Dear colleague,

The reflectance of a flat absorber film on an EUV multilayer swings with the thickness of the film, and the period and damping of the swing give you the film's complex refractive index. I derive the curve twice, first by adding partial waves and then by following the reflection amplitude while the film grows. After that I set out what each route assumes, and work through a model for your TaBN thickness range of 50 to 75 nm.

Premises and conventions

A plane wave of vacuum wavelength λ falls from vacuum on an unpatterned mask blank, at an angle θ from the normal. The time factor is exp(−iωt), the wavenumber is k = 2π/λ, and the z axis points into the mask. The absorber fills 0 < z < h. It is homogeneous and isotropic, with index n = 1 − δ + iβ, where δ < 1 and β > 0. Beneath it lies the multilayer, including any cap. All media are linear and non-magnetic, all interfaces are flat and abrupt, and no light arrives from below.

The wave is s polarised, so its electric field points along y and has the form u(z) exp(ikx sin θ). In the absorber Maxwell's equations reduce to

u″ + k²q²u = 0,   q = √(n² − sin²θ),   (1)

where a prime means d/dz. In vacuum q is replaced by c = cos θ. Both u and u′ are continuous at every interface. Since Im n² > 0, we can choose the root with Re q > 0 and Im q > 0. The wave exp(ikqz) then travels downward, and its amplitude decays at the rate

κ = k Im q.

Its intensity decays at the rate 2κ. Above the mask I write u = exp(ikcz) + r exp(−ikcz). The amplitude r is thus referred to the top of the absorber, and the reflectance is R = |r|².

The multilayer enters through one complex number r₀. This is its reflection amplitude when bare, in vacuum, at the same λ and θ, referred to its own top surface; I take |r₀| < 1. Because no light comes from below, the field inside the multilayer is fixed up to a constant factor. The ratio u′/u at its top is therefore independent of what covers it. Evaluating that ratio for the bare multilayer gives

u′/(iku) = c(1 − r₀)/(1 + r₀)   at z = h.   (2)

The result

Define three amplitudes:

r_t = (c − q)/(c + q),
r_b = (r₀ − r_t)/(1 − r_t r₀),
r_m = (1 − r_t²) r_b.   (3)

With multiple bounces inside the absorber dropped, the reflectance is

R = |r_t|² + |r_m|² exp(−4κh) + 2|r_t||r_m| exp(−2κh) cos(2πh/Λ + φ),   (4)

where φ = arg r_m − arg r_t. The cosine has the period

Λ = λ/(2 Re √(n² − sin²θ)),   (5)

and the curve runs between the envelopes

R± = (|r_t| ± |r_m| exp(−2κh))².   (6)

Note that the multilayer amplitude r_m in these formulas differs from the bare amplitude r₀. The first derivation shows that it is the reflection seen from inside the absorber, multiplied by the transmissions into and out of the film. For brevity I write ρ = |r_t| and a = |r_m| exp(−2κh).

First derivation: adding partial waves

Take the top surface by itself, with vacuum on one side and unbounded absorber on the other. A unit wave from above produces a reflected wave r_t and a transmitted wave τ_in. Continuity of u and u′ requires

1 + r_t = τ_in,   c(1 − r_t) = q τ_in.

The solution is the r_t of (3), together with τ_in = 2c/(c + q). For a wave that meets the same surface from inside, c and q change places. Its reflection amplitude is −r_t and its transmission amplitude is τ_out = 2q/(c + q). The product of the two transmissions is

τ_in τ_out = 4cq/(c + q)² = 1 − r_t².

Now take the bottom of the absorber. A downward wave of unit amplitude there returns with an amplitude r_b, so that u = 1 + r_b and u′ = ikq(1 − r_b). Condition (2) becomes

q(1 − r_b)/(1 + r_b) = c(1 − r₀)/(1 + r₀).

Clearing the fractions and collecting r_b, we find

r_b = [(q − c) + (q + c)r₀]/[(q + c) + (q − c)r₀].

Dividing numerator and denominator by q + c gives the r_b of (3).

Between the two surfaces each crossing multiplies a wave by exp(ikqh), whether it goes down or up. The double pass therefore contributes

P = exp(2ikqh) = exp(−2κh) exp(2ikh Re q).

We can now list the waves that leave the mask. One is reflected at the top and has amplitude r_t. The next enters, crosses the film, reflects from the multilayer, crosses back and leaves, with amplitude τ_in τ_out r_b P = r_m P. Each later wave has made one more reflection at the underside of the top surface, one more at the multilayer and one more double pass. It carries an additional factor −w, where w = r_t r_b P. The total is

r = r_t + r_m P (1 − w + w² − …).   (7)

For |w| < 1 the geometric series converges, and

r = r_t + r_m P/(1 + w).   (8)

Dropping the multiple bounces means keeping the first term in the bracket of (7), which leaves r = r_t + r_m P. The second wave has modulus a, and its phase relative to the first is

Φ = 2kh Re q + φ.

The squared modulus of the sum is ρ² + a² + 2ρa cos Φ, which is (4). The phase Φ advances by 2π when h grows by π/(k Re q) = λ/(2 Re q), which is (5). Finally,

(ρ + a)² − R = 2ρa(1 − cos Φ),
R − (ρ − a)² = 2ρa(1 + cos Φ).

Neither right side can be negative, so R lies between the envelopes (6). It touches the upper one when Φ is an even multiple of π and the lower one when Φ is an odd multiple.

Second derivation: letting the film grow

This route starts again from (1) and (2). It does not split the field in the absorber into waves, and it uses no interface coefficients. Instead it finds a differential equation for r as a function of h.

Define Y = u′/(iku). Differentiating and using (1) gives

Y′ = u″/(iku) − u′²/(iku²) = ik(q² − Y²).

The field below any given level is fixed up to a factor by what lies beneath, so Y at that level does not change when more material is put on top. The value of Y at a height h above the multilayer is therefore the surface value for a film of thickness h. Height increases against z, and so

dY/dh = ik(Y² − q²).   (9)

At the surface u and u′ match the vacuum field, whence Y = c(1 − r)/(1 + r), or r = (c − Y)/(c + Y). The mask absorbs part of the incident power, so energy conservation gives |r| < 1, and Y stays finite. From the last relation,

dr/dY = −2c/(c + Y)² = −(1 + r)²/(2c).

Multiplying this by (9) gives the Riccati equation

dr/dh = (ik/2c)[q²(1 + r)² − c²(1 − r)²],   (10)

in which ik/2c stands for ik/(2c). By (2), its initial value is r = r₀ at h = 0.

The right side of (10) vanishes when c(1 − r) = ±q(1 + r). The two roots are (c − q)/(c + q) and its reciprocal. The first is the r_t of (3), which appears here as an amplitude that further growth leaves unchanged. The coefficient of r² in (10) is g = ik(q² − c²)/(2c), so the equation factorises:

dr/dh = g(r − r_t)(r − 1/r_t).

The difference of the roots is r_t − 1/r_t = 4cq/(q² − c²), and hence g(r_t − 1/r_t) = 2ikq. The deviation D = r − r_t then obeys

dD/dh = 2ikqD + gD².   (11)

The linear rate 2ikq has the real part −2κ, so r_t attracts nearby solutions. At the other root the linear rate is −2ikq, and that root repels them.

If r₀ = r_t, the deviation stays zero. Otherwise put v = 1/D, which turns (11) into the linear equation dv/dh = −2ikqv − g. Introduce the constant

γ = g/(2ikq) = −r_t/(1 − r_t²).

The combination v + γ is then proportional to exp(−2ikqh). Starting from D₀ = r₀ − r_t and inverting, we obtain

D = C exp(2ikqh)/[1 − γC exp(2ikqh)],   C = D₀/(1 + γD₀).   (12)

Since 1 + γD₀ = (1 − r_t r₀)/(1 − r_t²), the constant is

C = (1 − r_t²)(r₀ − r_t)/(1 − r_t r₀) = r_m.

It follows that −γC = r_t r_b, so (12) agrees with (8).

Once the film is thick enough that |γC| exp(−2κh) ≪ 1, the leading term of (12) is D = r_m exp(2ikqh). In the complex plane, r then moves on a logarithmic spiral about the point r_t. The radius of the spiral is a = |r_m| exp(−2κh), and it turns through 2k Re q radians per unit thickness. One turn takes the thickness Λ of (5).

The reflectance is the squared distance of the moving point from the origin. The centre of the spiral lies at the distance ρ from the origin, so the triangle inequality confines |r| between |ρ − a| and ρ + a. Squaring gives (6). The radius makes the angle 2πh/Λ + φ with the direction of r_t, and the law of cosines gives (4).

What each route assumes

Both routes use the premises stated at the start: one wavelength, one angle, s polarisation, a laterally uniform stack with flat interfaces, and a multilayer whose r₀ is the same for every absorber thickness. To apply either to a series of your samples is also to assume that n is the same in all of them.

The first route needs a homogeneous film from its first step, because it assigns one pair of waves to the whole layer and places every reflection at one of the two surfaces. It adds amplitudes, so it takes the partial waves to be mutually coherent. It needs |w| < 1 to sum the series. Its approximation is to discard every wave that meets the multilayer more than once.

The second route needs less at the outset. Equations (9) and (10) contain the index of the slice being added and no other, so they remain valid when n varies with depth. Homogeneity enters when we treat the roots as constants and integrate (11). No series is summed, so (12) needs no convergence condition. The route uses κ > 0 to make r_t the attracting root. Its approximation is to replace the denominator of (12) by one.

That replacement must come after the integration. If you discarded gD² in (11) from h = 0 onward, you would get the same period and damping, but with the amplitude r₀ − r_t in place of r_m. The two are related by r_m = (r₀ − r_t)(1 + r_t r_b), and the extra factor is the accumulated effect of the quadratic term.

The two approximations coincide, because the denominator of (12) is 1 + w. By (8), the amplitude left out is −r_m P w/(1 + w). For |w| < 1 its modulus is at most

η = a|w|/(1 − |w|),   where |w| = |r_t r_b| exp(−2κh).

The amplitude that is kept has modulus at most ρ + a. The reflectance from (8) therefore differs from (4) by an amount ΔR with

|ΔR| ≤ η(2ρ + 2a + η).   (13)

Both a and η fall as h grows, so the bound for your thinnest film covers all thicker ones.

Reading the curve

The curve (4) touches its lower envelope at the thicknesses

h_j = Λ(j + 1/2 − φ/(2π)),

with j an integer. These contacts are spaced by Λ, but the minima lie elsewhere, because the envelope slopes. Put α = arg q, so that κ = k|q| sin α and 2π/Λ = 2k|q| cos α. Differentiating (4) gives

dR/dh = −4k|q|a [a sin α + ρ sin(Φ + α)].   (14)

Write Φ = (2j + 1)π + ψ, so that ψ measures the phase beyond a contact. For 1 < a/ρ < 1/sin α, the derivative passes from negative to positive at

ψ = arcsin[(a/ρ) sin α] − α,   (15)

with a taken at the minimum itself. This ψ is positive, so the minimum lies on the thick side of the contact, by ψΛ/(2π). The displacement shrinks as a falls. Successive minima in this regime are therefore closer together than Λ.

Where a > ρ, the envelopes separate the two amplitudes:

a = (√R₊ + √R₋)/2,   ρ = (√R₊ − √R₋)/2.

The slope of ln a against h is −2κ. With Λ from the contacts you then have q = λ/(2Λ) + iκλ/(2π), and the index follows from n² = q² + sin²θ.

A model for your thickness range

Take λ = 13.5 nm and θ = 6°. In place of your TaBN film I use a model absorber with the assumed constants δ = 0.05 and β = 0.03. For the multilayer I assume |r₀| = 0.8 and arg r₀ = 60°. All the numbers below belong to this model and are not properties of TaBN.

The normal wavenumber factor is q = 0.9442 + 0.0302i. The period is Λ = 7.149 nm, and the double-pass amplitude falls by a factor e over 1/(2κ) = 35.6 nm. The amplitudes are |r_t| = 0.0302 and |r_m| = 0.819, with φ = 94.7°. The gap between the envelopes is 4ρa, and it shrinks by the factor exp(−2κΛ) = 0.818 in each period.

At 50 nm the envelopes are R₋ = 2.91% and R₊ = 5.34%. At 75 nm they are 0.480% and 1.68%. The lower envelope reaches zero where a = ρ, at h = ln(|r_m|/|r_t|)/(2κ) = 117 nm, which lies beyond your range. Thus a > ρ throughout the range. The product (a/ρ) sin α is at most 0.212 there, so (15) applies.

The reflectance R of this model is plotted against the thickness h over your range, at λ = 13.5 nm and θ = 6°. The curve (4) swings between the narrowing envelopes (6) and touches the lower one at the marked contacts, which are Λ = 7.149 nm apart. The curve from (8), with all bounces kept, lies almost on top of it.

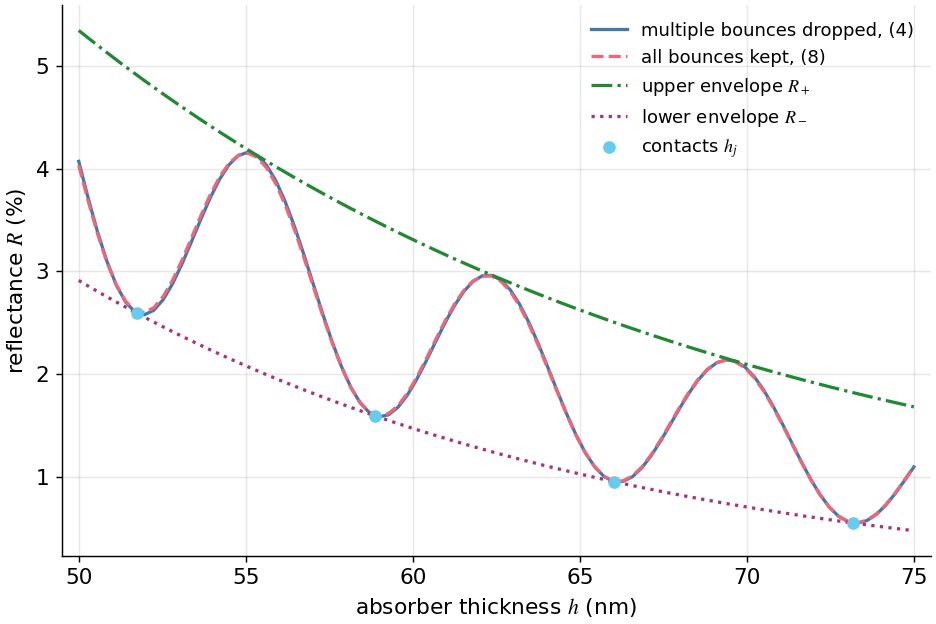

At 50 nm we have |w| = 0.00608. The bound (13) on the error in R is then 0.057 percentage points, or 2.3% of the gap between the envelopes. At 75 nm the bound is 0.0078 percentage points.

Four contacts with the lower envelope fall within the range. For each I give the neighbouring minimum of (4), the reflectance there, and the position of the minimum when all bounces are kept, as in (8).

j = 7: contact at 51.73 nm; minimum at 51.93 nm with R = 2.58%; with all bounces, 51.90 nm.

j = 8: contact at 58.88 nm; minimum at 59.03 nm with R = 1.59%; with all bounces, 59.02 nm.

j = 9: contact at 66.03 nm; minimum at 66.15 nm with R = 0.953%; with all bounces, 66.14 nm.

j = 10: contact at 73.18 nm; minimum at 73.27 nm with R = 0.553%; with all bounces, 73.26 nm.

The mean spacing of the minima is 7.114 nm from (4) and 7.120 nm from (8), both shorter than Λ. If you took the latter spacing for the period, (5) would give you Re q = 0.9480 instead of 0.9442. You would then underestimate c − Re q, the shift of Re q from its vacuum value, by 7.5%.